Nilufar and Kwame are discussing a model of a (111) film with silicon-type valleys: hard walls, flat bands and a dilute electron gas at 77 K. All six valleys are equivalent here, so there is a single ladder of subbands, starting at $E_1$ above the bulk band edge. The threshold shift $\Delta V_t$ is the extra voltage needed to reach the sheet density of a classical film of the same thickness $t$.

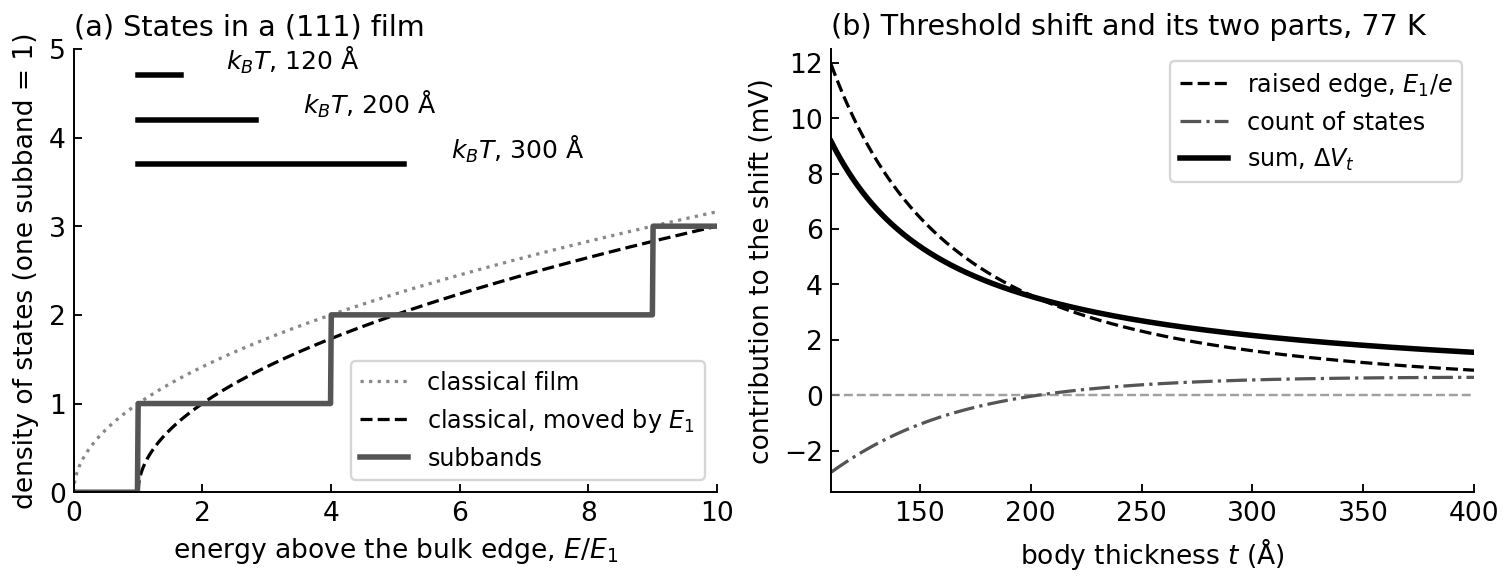

**Nilufar:** Panel (a) shows that confinement only removes states. The staircase touches the dotted curve at its corners and otherwise stays below it.

**Kwame:** I read the opposite in panel (b). At the thin end the dash-dotted curve is negative, so the count of states lowers the threshold. The film must have gained states.

**Nilufar:** Gained relative to what? Look at the dashed curve in (a). It's the classical density of states moved up by $E_1$. Panel (b) has already charged for that move as "raised edge", so the count compares the staircase with the dashed curve, not the dotted one.

**Kwame:** And just above $E_1$ the staircase wins: a full step against a square root starting from zero. So your dotted curve explains why the sum is positive at every thickness drawn, and the dashed one explains the sign of my term.

**Nilufar:** But the dashed curve overtakes the first step at $E/E_1 = 2$. Why doesn't that spoil your gain?

**Kwame:** The bars answer that. Each has length $k_BT$, measured in units of that film's own $E_1$. At 120 Å the bar ends before the overtaking, so most electrons sit where the step is ahead. In thicker films $E_1$ shrinks, and the electrons also sample the stretches where the staircase lags.

**Nilufar:** Then gain and loss should cancel at some thickness. Find where the dash-dotted curve crosses zero in (b): one of the three bars belongs almost exactly to that film. It ends well beyond the overtaking.

**Kwame:** As it should. The Boltzmann factor favours the early surplus, so the later deficit needs more room to balance it.

**Nilufar:** Past that crossing, both terms raise the threshold. Does that change how the shift fades?

**Kwame:** Compare 200 and 400 Å. The dashed curve in (b) drops from about 3.6 to 0.9 mV, a factor of four, as $E_1 \propto 1/t^2$ requires. Now read the solid curve at the same two places.

**Nilufar:** Its drop is much nearer a factor of two. So the thick-film shift heads towards $1/t$?

**Kwame:** Yes, and your dotted curve says why. Over many steps, the staircase runs on average half a subband below it. That loss per area is fixed, while the number of subbands within $k_BT$ grows as $t$. The missing fraction therefore falls as $1/t$, and once it is small, $\Delta V_t$ is $k_BT/e$ times that fraction.

A run of the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
